# Mutual drag with five modes

Electrons that carry a current push phonons along, and phonons that carry heat push electrons along. Five modes are enough to solve this mutual drag in closed form. Cover each answer until you have made your own prediction.

## 1. The model

Take a one-dimensional model metal channel at $T=$ 2 K without a magnetic field. Its spinless carriers have charge $q=-e$ and energy $\varepsilon=k^2/2m$ at momentum $k$. Its phonons have energy $\hbar\omega=c|k|$. Keep electrons at $0,+p,-p$ and phonons at $+p,-p$, one state each per length $L$.

The process "electron $p$ ↔ electron $0$ + phonon $p$" conserves momentum. Energy conservation requires $p^2/2m=cp$, so

$$p=2mc,\qquad \varepsilon_p=\hbar\omega=2mc^2 .$$

The electron velocity at $p$ is $p/m=2c$, and the phonon velocity is $c$. The mirror process has all momenta reversed.

Assumed parameters are $c=$ 5000 m/s, $m$ equal to the free-electron mass, and a chemical potential $\mu=$ 0.2 meV above the band bottom. They give $\hbar\omega=$ 0.284 meV.

## 2. From detailed balance to symmetry

Let $f_0,f$ be the equilibrium Fermi occupations at $0$ and $p$, and $N$ the Bose occupation at $p$. Describe the disturbed occupations at $\pm p$ by replacing $\varepsilon_p$ with $\varepsilon_p\mp\phi$ and $\hbar\omega$ with $\hbar\omega\mp\chi$. To first order,

$$\delta f_{\pm p}=\pm\frac{f(1-f)}{k_BT}\phi,\qquad \delta N_{\pm p}=\pm\frac{N(1+N)}{k_BT}\chi .$$

The drives used below are odd under reflection, so the state at $0$ stays undisturbed.

**Predict:** which combination of $\phi$ and $\chi$ sets the net rate of the process?

**Answer.** At equilibrium the forward and backward rates are equal:

$$R=Wf(1-f_0)(1+N)=Wf_0(1-f)N .$$

The disturbance multiplies the ratio of forward to backward rate by $e^{(\phi-\chi)/k_BT}$. The linear net rate is therefore $R(\phi-\chi)/k_BT$. The electron mode loses what the phonon mode gains.

Let elastic backscattering relax the odd electron part at rate $\nu_e$ and the odd phonon part at rate $\nu_{ph}$. With $A=f(1-f)\nu_e$ and $P=N(1+N)\nu_{ph}$, the collision matrix for $(\phi,\chi)$ is

$$C=\begin{pmatrix}A+R&-R\\-R&P+R\end{pmatrix}.$$

The two off-diagonal entries are equal because one rate $R$ serves both partners.

## 3. The driven equations

Let $E$ be the electrochemical field, meaning minus the gradient of the electrochemical potential divided by $q$. Let $T'=dT/dx$, and define $a=2c\,f(1-f)$ and $b=c\,N(1+N)$. The steady linearised Boltzmann equations are

$$(A+R)\phi-R\chi=a\left[qE-(\varepsilon_p-\mu)\frac{T'}{T}\right],$$
$$-R\phi+(P+R)\chi=-b\,\hbar\omega\frac{T'}{T}.$$

The charge and heat currents are

$$I=\frac{2qa\phi}{Lk_BT},\qquad J_Q=\frac{2[(\varepsilon_p-\mu)a\phi+\hbar\omega\, b\chi]}{Lk_BT}.$$

## 4. Current without a temperature gradient

Write $\phi=pv_d$ and $\chi=pu$, where $v_d$ and $u$ are drift velocities.

**Predict:** does the phonon drift reach $v_d$?

**Answer.** With $T'=0$ the second equation gives

$$u=\gamma v_d,\qquad \gamma=\frac{R}{P+R}.$$

For $P>0$ the phonons lag behind. Insert this into the first equation:

$$\frac{E}{I}=\frac{Lk_BT}{2q^2a^2}\,[A+(1-\gamma)R].$$

Drag scales the electron-phonon part of the resistance by $1-\gamma$ and leaves the disorder part $A$ unchanged.

The ratio of the currents is the Peltier coefficient:

$$\Pi=\frac{J_Q}{I}=\frac{\varepsilon_p-\mu}{q}+\gamma\frac{\hbar\omega\, b}{qa}.$$

## 5. Temperature gradient without current

Define $S=E/T'$ at $I=0$.

**Predict:** the electrons now stand still. Does $\gamma$ still appear?

**Answer.** Zero current means $\phi=0$, so $\chi=-b\hbar\omega T'/[T(P+R)]$. The first equation then gives

$$S=\frac{\varepsilon_p-\mu}{qT}+\gamma\frac{\hbar\omega\, b}{qaT}.$$

Hence $\Pi=TS$, with the drag term included.

**Predict:** what happens if the $-R$ in the phonon row is deleted, so that phonons push electrons but feel no recoil?

**Answer.** $S$ is unchanged, because it was found at $\phi=0$. At $T'=0$, however, $\chi$ vanishes and $\Pi$ loses its drag term. The relation $\Pi=TS$ fails because the matrix is no longer symmetric.

## 6. Two limits

Define the drift weights

$$n=\frac{2pa}{Lk_BT},\qquad s_{ph}=\frac{2p\,\hbar\omega\, b}{Lk_BT^2}.$$

The drag part of $S$ becomes $S_g=\gamma s_{ph}/(nq)$. Dropping $R$ from the phonon loss $P+R$ gives the Herring form $S_H=(R/P)\,s_{ph}/(nq)$. Eliminate $R/P$:

$$S_g=\frac{S_H}{1+nqS_H/s_{ph}} .$$

For $R/P\to0$, $S_g/S_H\to1$, the Herring limit. For $R/P\to\infty$, $S_g$ saturates at the Gurevich limit $S_G=s_{ph}/(nq)$.

**Now with numbers.** Assume $W=$ 10¹⁰ s⁻¹, $\nu_e=$ 10⁹ s⁻¹ and the three phonon loss rates in the table. Thermopowers are in units of $k_B/e$, and $S_G=$ −1.03 in these units.

| $\nu_{ph}$ (s⁻¹) | $\gamma$ | $S_H$ | $S_g$ |
|---|---|---|---|
| 10¹¹ | 0.0367 | −0.0393 | −0.0379 |
| 2 × 10⁹ | 0.656 | −1.96 | −0.676 |
| 10⁸ | 0.974 | −39.3 | −1.00 |

As phonon loss falls, $S_H$ grows in magnitude past $S_G$, while $S_g$ stays below it in magnitude.

The Herring form crosses the Gurevich limit at $\nu_{ph}=$ 3.81 × 10⁹ s⁻¹, where $P=R$ and the full $S_g$ is half of $S_G$. Plotted are the magnitudes of $S_H$ and $S_g$ against the phonon loss rate, with $T=$ 2 K, $c=$ 5000 m/s, $\mu=$ 0.2 meV and $W=$ 10¹⁰ s⁻¹ held fixed. To the right of the crossing $S_g$ approaches $S_H$; to the left it levels off at $S_G$.

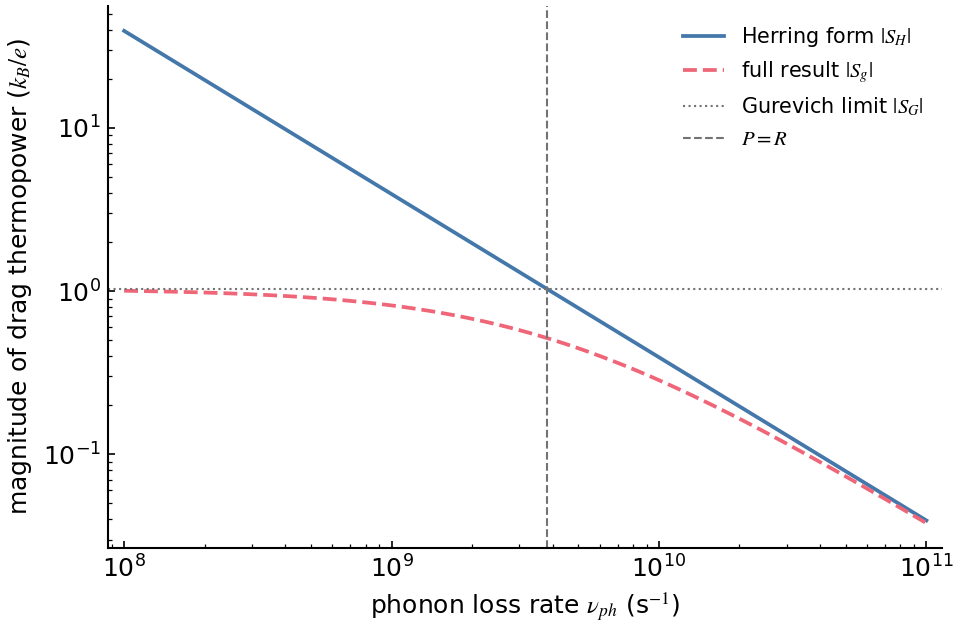

In the middle row, $S=$ −1.00 × 10⁻⁴ V/K and $\Pi=$ −2.01 × 10⁻⁴ V. Without recoil, $\Pi$ would be −8.43 × 10⁻⁵ V. The resistance is 0.458 times its value with phonons held at $u=0$.

## 7. Comparison with the general statement

**Predict:** which of these results need just five modes?

**Answer.** The relation $\Pi=TS$ holds for any number of modes. Give each process $i$ a vector $w_i$ that lists the particles it removes (positive) and creates (negative). Detailed balance gives its linearised collision matrix the form $R_iw_iw_i^{\mathsf T}$, which is symmetric, and so is the sum $C$. Let $X_E$ and $X_T$ collect the charge and heat flux weights. If $C$ is invertible on the driven deviations,

$$\Pi=\frac{X_T^{\mathsf T}C^{-1}X_E}{X_E^{\mathsf T}C^{-1}X_E},\qquad TS=\frac{X_E^{\mathsf T}C^{-1}X_T}{X_E^{\mathsf T}C^{-1}X_E}.$$

Symmetry makes the numerators equal.

The formulas with $\gamma$ need a further premise when there are many modes: all electrons share one drift $v_d$ and all phonons share one drift $u$. Momentum-conserving electron-phonon processes then exert a friction $G(v_d-u)$ per length, and other phonon losses exert $\Gamma u$. Phonon momentum balance at $T'=0$ gives $\gamma=G/(G+\Gamma)$. In the five-mode model there is one odd amplitude per species, so the shared drift is no extra assumption. There $G=2p^2R/(Lk_BT)$ and $\Gamma=2p^2P/(Lk_BT)$, which return $\gamma=R/(P+R)$.

The weights also acquire their usual meaning. For a continuum of momenta with velocity $w$, integration by parts with vanishing boundary terms gives

$$\int\frac{dk}{2\pi\hbar}\,kw\left(-\frac{\partial f}{\partial\varepsilon}\right)=\int\frac{dk}{2\pi\hbar}\,f ,$$

the carrier density. The phonon entropy per mode, $\sigma=k_B[(1+N)\ln(1+N)-N\ln N]$, obeys $d\sigma=(\hbar\omega/T)\,dN$ at fixed $T$. The same step therefore turns the phonon weight into the entropy density:

$$\int\frac{dk}{2\pi\hbar}\,k\,\frac{\hbar\omega}{T}\left(-\frac{dN}{dk}\right)=\int\frac{dk}{2\pi\hbar}\,\sigma=s_{ph}.$$

With these densities, the drift model has the same $S_g$ formula as the five-mode solution.